# Which screening length applies at flat band when most acceptors are frozen out?

**Question**

I am modelling an ideal MOS capacitor on boron-doped silicon with $N_A=$ 10¹⁷ cm$^{-3}$ at 50 K, without donors. I use the relative permittivity 11.7 (300 K, compiled value, Ioffe Institute) and assume that it also holds at my temperature. The other parameters are assumed model values: an acceptor level 45 meV above the valence band edge, an acceptor degeneracy factor $g_A=$ 4, and a density-of-states hole mass of 0.8 electron masses. Electrons in the conduction band are left out.

The Debye length computed with $N_A$ is 5.28 nm. Computed with the free-hole density, it is 54.5 nm. Which of the two describes the decay of a small band bending into the semiconductor? And what replaces the Debye length when the carriers may be degenerate and the dopants partly ionised?

---

**Answer**

Neither. For your model the decay length is 38.6 nm, because the acceptors change their charge state along with the potential and so take part in the screening. The general result is

$$
\frac{1}{L^2}=\frac{q^2}{\varepsilon kT}\,B,
$$

$$
B=N_cF_{-1/2}(\eta_n)+N_vF_{-1/2}(\eta_p)+N_A^-\left(1-\frac{N_A^-}{N_A}\right)+N_D^+\left(1-\frac{N_D^+}{N_D}\right).
$$

A dopant species that is absent contributes no term.

## Conventions

The elementary charge is $q>0$ and $\varepsilon=\varepsilon_r\varepsilon_0$. The semiconductor fills $x>0$, and the potential $\varphi(x)$ is zero in the neutral bulk. A positive $\varphi$ lowers all electron energies by $q\varphi$, while the Fermi level $E_F$ stays constant. I write $u=q\varphi/kT$. The symbols $E_c$, $E_v$, $E_A$ and $E_D$ denote bulk energies, and

$$
\eta_n=\frac{E_F-E_c}{kT},\qquad \eta_p=\frac{E_v-E_F}{kT}.
$$

The Fermi–Dirac integrals are normalised as

$$
F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{t^{\,j}\,dt}{1+e^{t-\eta}} .
$$

For parabolic bands the bulk densities are $n=N_cF_{1/2}(\eta_n)$ and $p=N_vF_{1/2}(\eta_p)$. The bulk is neutral: $p-n+N_D^+-N_A^-=0$.

## Derivation 1: linearise Poisson's equation

**Charge density at a given potential.** The band bending replaces $\eta_n$ by $\eta_n+u$ and $\eta_p$ by $\eta_p-u$. The dopant levels move with the bands, so

$$
N_A^-(u)=\frac{N_A}{1+g_Ae^{(E_A-E_F)/kT-u}},\qquad
N_D^+(u)=\frac{N_D}{1+g_De^{(E_F-E_D)/kT+u}} .
$$

The charge density is

$$
\rho(u)=q\left[N_vF_{1/2}(\eta_p-u)-N_cF_{1/2}(\eta_n+u)+N_D^+(u)-N_A^-(u)\right].
$$

**Derivative of the band terms.** Substitute $t=s+\eta$ in $F_{1/2}$, using $\Gamma(3/2)=\sqrt\pi/2$:

$$
F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_{-\eta}^{\infty}\frac{\sqrt{s+\eta}}{1+e^{s}}\,ds .
$$

Now $\eta$ appears in the square root and in the lower limit. The integrand vanishes at that limit, so the limit contributes nothing to the derivative:

$$
\frac{dF_{1/2}}{d\eta}=\frac{1}{\sqrt\pi}\int_{-\eta}^{\infty}\frac{ds}{\sqrt{s+\eta}\,(1+e^{s})}=F_{-1/2}(\eta).
$$

The last step undoes the substitution and uses $\Gamma(1/2)=\sqrt\pi$.

**Derivative of the dopant terms.** Let $y=1/(1+ae^{-u})$ with constant $a$. Then

$$
\frac{dy}{du}=\frac{ae^{-u}}{(1+ae^{-u})^2}=y(1-y).
$$

With $y=N_A^-/N_A$ this gives

$$
\frac{dN_A^-}{du}=N_A^-\left(1-\frac{N_A^-}{N_A}\right).
$$

For donors the sign of $u$ is reversed, hence

$$
\frac{dN_D^+}{du}=-N_D^+\left(1-\frac{N_D^+}{N_D}\right).
$$

**Assembly.** A rise in potential removes holes, adds electrons, charges acceptors negatively and neutralises donors. All four changes make $\rho$ more negative:

$$
\left.\frac{d\rho}{du}\right|_{u=0}=-qB .
$$

Neutrality gives $\rho(0)=0$, so to first order $\rho=-qBu=-(q^2B/kT)\,\varphi$. Poisson's equation $\varphi''=-\rho/\varepsilon$ becomes

$$
\varphi''=\frac{q^2B}{\varepsilon kT}\,\varphi=\frac{\varphi}{L^2}.
$$

The solution that vanishes in the bulk is $\varphi=\varphi_s e^{-x/L}$, where $\varphi_s$ is the surface potential. This is the stated result.

## Derivation 2: charge fluctuations and minimum free energy

This route starts from the bulk's spontaneous charge fluctuations. It obtains the charge response from them and the decay length by minimising a free energy.

**Free-energy cost of a charge.** Take a slab of the bulk parallel to the surface, thin compared with the decay length and of large area, with volume $v$. It exchanges electrons with a reservoir at $E_F$. Its total charge $Q$ fluctuates with mean zero and variance $\operatorname{Var}Q$. An auxiliary uniform potential $\varphi$ adds $Q\varphi$ to the energy of each microstate, so the grand potential changes by

$$
W(\varphi)=-kT\ln\left\langle e^{-Q\varphi/kT}\right\rangle=-\frac{\varphi^2\operatorname{Var}Q}{2kT}+\dots
$$

The average is taken at zero potential. The mean charge in the auxiliary potential is

$$
\bar Q=\frac{dW}{d\varphi}=-\frac{\varphi\operatorname{Var}Q}{kT}.
$$

Removing the coupling energy $\varphi\bar Q$ leaves the cost of holding the slab at mean charge $\bar Q$:

$$
W-\varphi\bar Q=\frac{\varphi^2\operatorname{Var}Q}{2kT}=\frac{kT\,\bar Q^2}{2\operatorname{Var}Q}.
$$

**The variance.** Different band states and different dopant sites are occupied independently, so their variances add.

- A band state is filled with probability $f$ and empty with probability $1-f$. Its charge variance is $q^2f(1-f)$.
- An acceptor carries charge $-q$ with probability $N_A^-/N_A$ and is otherwise neutral. The acceptors contribute $q^2N_A^-(1-N_A^-/N_A)$ per volume.
- A donor carries charge $+q$ with probability $N_D^+/N_D$ and is otherwise neutral. The donors contribute $q^2N_D^+(1-N_D^+/N_D)$ per volume.

The conduction band has $(2/\sqrt\pi)N_c\sqrt t\,dt$ states per volume at energy $E_c+tkT$. Since $f=1/(1+e^{t-\eta_n})$ satisfies $f(1-f)=-df/dt$, integration by parts gives

$$
\frac{2N_c}{\sqrt\pi}\int_0^\infty\sqrt t\,f(1-f)\,dt
=\frac{N_c}{\sqrt\pi}\int_0^\infty\frac{f\,dt}{\sqrt t}
=N_cF_{-1/2}(\eta_n).
$$

The boundary term vanishes at both ends. The same calculation for holes gives $N_vF_{-1/2}(\eta_p)$. Therefore $\operatorname{Var}Q/v=q^2B$: the bracket is the variance of the electron number per volume.

**Minimising the total free energy.** Put a fixed charge on the gate. In an ideal capacitor, without insulator or interface charge, this fixes the field $\mathcal E(0)=\mathcal E_s$ just inside the semiconductor. Deep inside, $\mathcal E=0$. Gauss's law gives $\rho=\varepsilon\mathcal E'$. The field energy and the charge cost per area add up to

$$
\Phi=\int_0^\infty\left[\frac{\varepsilon\mathcal E^2}{2}+\frac{kT\rho^2}{2q^2B}\right]dx
=\frac{\varepsilon}{2}\int_0^\infty\left[\mathcal E^2+\lambda^2\mathcal E'^2\right]dx,
\qquad \lambda^2=\frac{\varepsilon kT}{q^2B}.
$$

The field energy favours a thin charge layer, and the charge cost favours a thick one. Complete the square and use $2\mathcal E\mathcal E'=(\mathcal E^2)'$:

$$
\Phi=\frac{\varepsilon}{2}\int_0^\infty\left(\mathcal E+\lambda\mathcal E'\right)^2dx+\frac{\varepsilon\lambda}{2}\mathcal E_s^2 .
$$

The last term is fixed by the gate charge. The integral cannot be negative, and it vanishes when $\mathcal E'=-\mathcal E/\lambda$. The equilibrium field is thus $\mathcal E=\mathcal E_se^{-x/\lambda}$, so $\lambda=L$, in agreement with the first derivation.

The minimum also yields the flat-band capacitance. The semiconductor charge per area is $Q_s=-\varepsilon\mathcal E_s$, so $\Phi_{\min}=Q_s^2L/(2\varepsilon)$. This is the energy of a capacitor with capacitance $\varepsilon/L$ per area, which lies in series with the insulator.

## Limits

**Debye length.** For non-degenerate carriers, $F_{-1/2}(\eta)$ and $F_{1/2}(\eta)$ both tend to $e^\eta$. With fully ionised dopants both dopant terms vanish, so $B=n+p$ and

$$
L^2=\frac{\varepsilon kT}{q^2(n+p)}.
$$

**Degenerate electrons.** For $\eta_n\gg1$ the leading form is $F_j(\eta)\to\eta^{j+1}/\Gamma(j+2)$, hence $F_{-1/2}/F_{1/2}\to3/(2\eta_n)$. If holes and dopant terms can be dropped, $B=3n/(2\eta_n)$ and

$$
L^2=\frac{2\varepsilon(E_F-E_c)}{3q^2n}.
$$

**Uncompensated freeze-out.** With acceptors alone and no electrons, neutrality requires $N_A^-=p$. For non-degenerate holes

$$
B=p+p\left(1-\frac{p}{N_A}\right)=p\left(2-\frac{p}{N_A}\right).
$$

For $p\ll N_A$ this tends to $2p$. The acceptors then screen as much as the free holes, and $L$ is the free-hole Debye length divided by $\sqrt2$.

Uncompensated freeze-out is the cold end of this plot, which shows $L$ against temperature between the Debye lengths computed with $p$ and with $N_A$, for $N_A=$ 10¹⁷ cm$^{-3}$ and with $\varepsilon_r$, $g_A$, the acceptor level and the hole mass fixed at the values in your question. There $L$ runs below the free-hole Debye length by the factor $\sqrt2$ and stays far above the length computed with $N_A$. Towards room temperature most acceptors are ionised, and the three curves draw together.

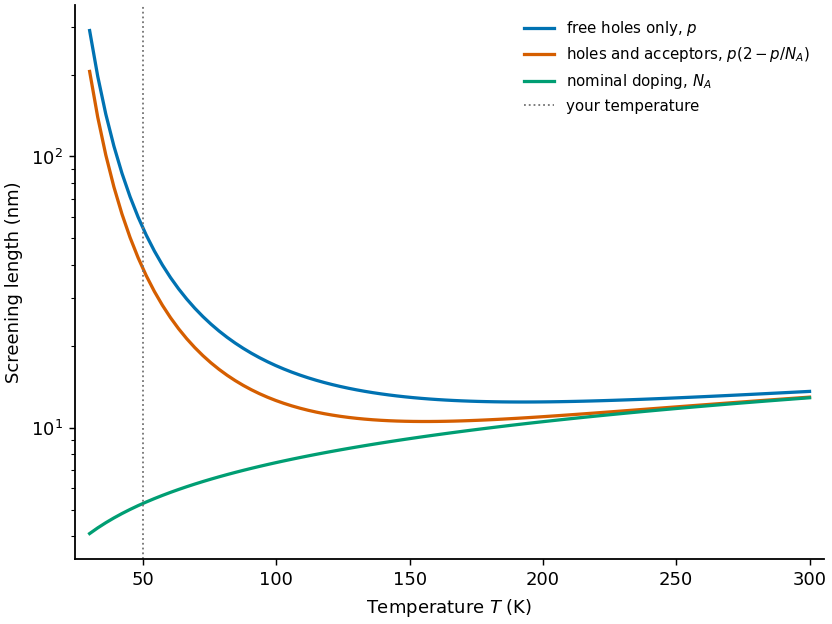

## Your numbers

For non-degenerate holes $e^{(E_v-E_F)/kT}=p/N_v$. The acceptor occupation becomes

$$
N_A^-=\frac{N_A}{1+p/p_1},\qquad p_1=\frac{N_v}{g_A}e^{-(E_A-E_v)/kT},\qquad N_v=2\left(\frac{m_hkT}{2\pi\hbar^2}\right)^{3/2}.
$$

Setting $N_A^-=p$ gives $p^2+p_1p-p_1N_A=0$, with the positive root

$$
p=\frac{p_1}{2}\left(\sqrt{1+\frac{4N_A}{p_1}}-1\right).
$$

Your parameters give $N_v=$ 1.22 × 10¹⁸ cm$^{-3}$, $p_1=$ 8.89 × 10¹² cm$^{-3}$ and $p=$ 9.39 × 10¹⁴ cm$^{-3}$. The ionised fraction is 0.939 %.

| Density used for $B$ | Meaning | Length (nm) |
|---|---|---|
| $N_A$ | all acceptors counted as free holes | 5.28 |
| $p$ | free holes, acceptor charges held fixed | 54.5 |
| $p(2-p/N_A)$ | free holes and acceptors in equilibrium | 38.6 |

**What a few donors do.** Add an assumed donor density $N_D=$ 5 × 10¹⁵ cm$^{-3}$, all ionised. The donor term in $B$ vanishes, but neutrality now reads $N_A^-=p+N_D$, which gives

$$
p^2+(p_1+N_D)\,p-p_1(N_A-N_D)=0 .
$$

The hole density falls to 1.63 × 10¹⁴ cm$^{-3}$, yet the screening length also falls, to 23.5 nm. The donors keep a population of acceptors ionised, and $N_A^-(1-N_A^-/N_A)$ grows by more than $p$ shrinks. As $p\to0$ the bracket tends to $N_D(1-N_D/N_A)$, so $B$ stays finite without free holes.

## What each route assumes

**Both routes** rest on these premises:

- Thermal equilibrium, including the charge state of the dopants. If the acceptor charges cannot follow a change of potential, their derivative in the first route and their fluctuation in the second are absent. Your uncompensated model then gives 54.5 nm.
- Parabolic bands, with band edges and dopant levels that follow the local potential rigidly.
- Uniform doping, averaged over planes parallel to the surface, two charge states per dopant, and a constant $\varepsilon$.
- Small band bending. Here $|u|\ll1$ suffices. Let $B(u)$ be the bracket evaluated at the local potential. Differentiating $f(1-f)$ with respect to $u$ multiplies it by $\pm(1-2f)$, whose magnitude is at most 1, and the dopant terms behave likewise. Hence $|dB/du|\le B$, and $B(u)$ stays between $Be^{-|u|}$ and $Be^{|u|}$. At your temperature $kT/q$ is 4.31 mV.

**The first route** needs the mean charge as an explicit function of potential, including the dopant occupation formulas. It makes no use of fluctuations.

**The second route** needs independent occupation of band states and dopant sites, so that variances add, and it needs the minimum principle for the free energy at fixed gate charge. For the dopants it uses their ionised fractions, whatever the degeneracy factors and level energies that produce them.